# Averaging over a spread of barriers

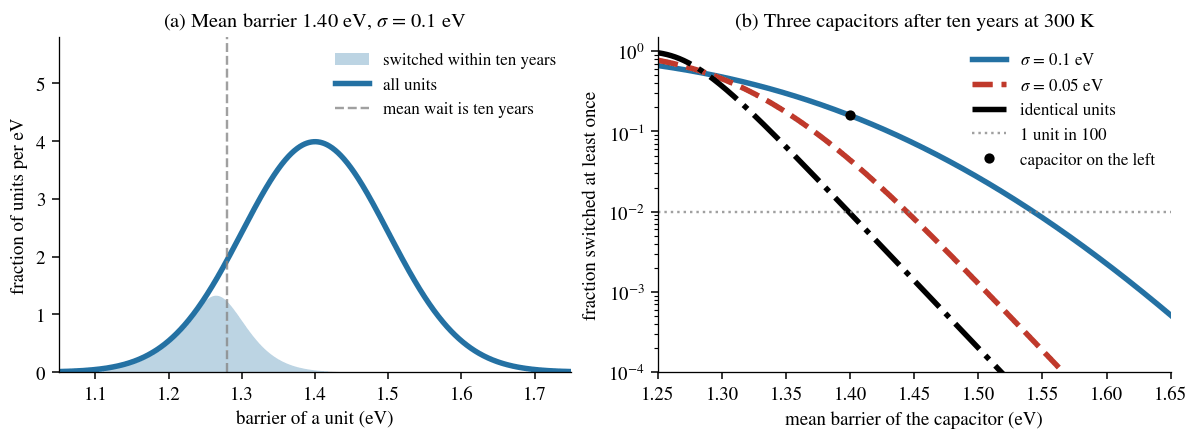

Consider a model ferroelectric capacitor of independent switching units at zero field, with attempt frequency $\nu_0=10$ THz. A unit with barrier $u$ waits on average $\tau(u)=\nu_0^{-1}e^{u/kT}$, and by time $t$ it has switched at least once with probability $1-e^{-t/\tau(u)}$. For Gaussian barriers of mean $m$ and standard deviation $\sigma$, the switched fraction is the average of this probability. In panel (a) that average is the shaded area, and its value is the height of the black dot in panel (b).

Find the summit of the shaded area. To its left the shading soon fills the whole distribution: these units are spent, and lowering their barriers further would add nothing. To its right the Boltzmann factor cuts the shading off.

If every unit were still in the regime $t\ll\tau$, the probability would reduce to $t/\tau(u)$. The integrand would then be a Gaussian of unchanged width, centred at $m-\sigma^2/kT$, and its integral would be

$$\frac{t}{\tau(m_{\rm eff})},\qquad m_{\rm eff}=m-\frac{\sigma^2}{2kT}.$$

The spread would act as a rigid lowering of the barrier. For the capacitor in (a), however, the centre would lie at $1.40-0.39=1.01$ eV, beyond the left edge of the panel, among units that are already spent. Saturation holds the actual summit close to the dashed line.

Panel (b) shows both regimes. With $kT=0.0259$ eV, the rigid shift is 0.048 eV for $\sigma=0.05$ eV. Near the bottom of the panel the red curve runs parallel to the black one, at just this horizontal distance. For $\sigma=0.1$ eV the shift would be four times as large, 0.19 eV. Measure the distance from black to blue along the dotted line: it falls well short, and the blue curve is still flatter than the black. The linear average becomes valid only when $m-\sigma^2/kT$ lies well above the dashed line's 1.28 eV. For the blue curve, this requires mean barriers beyond the right edge of the panel.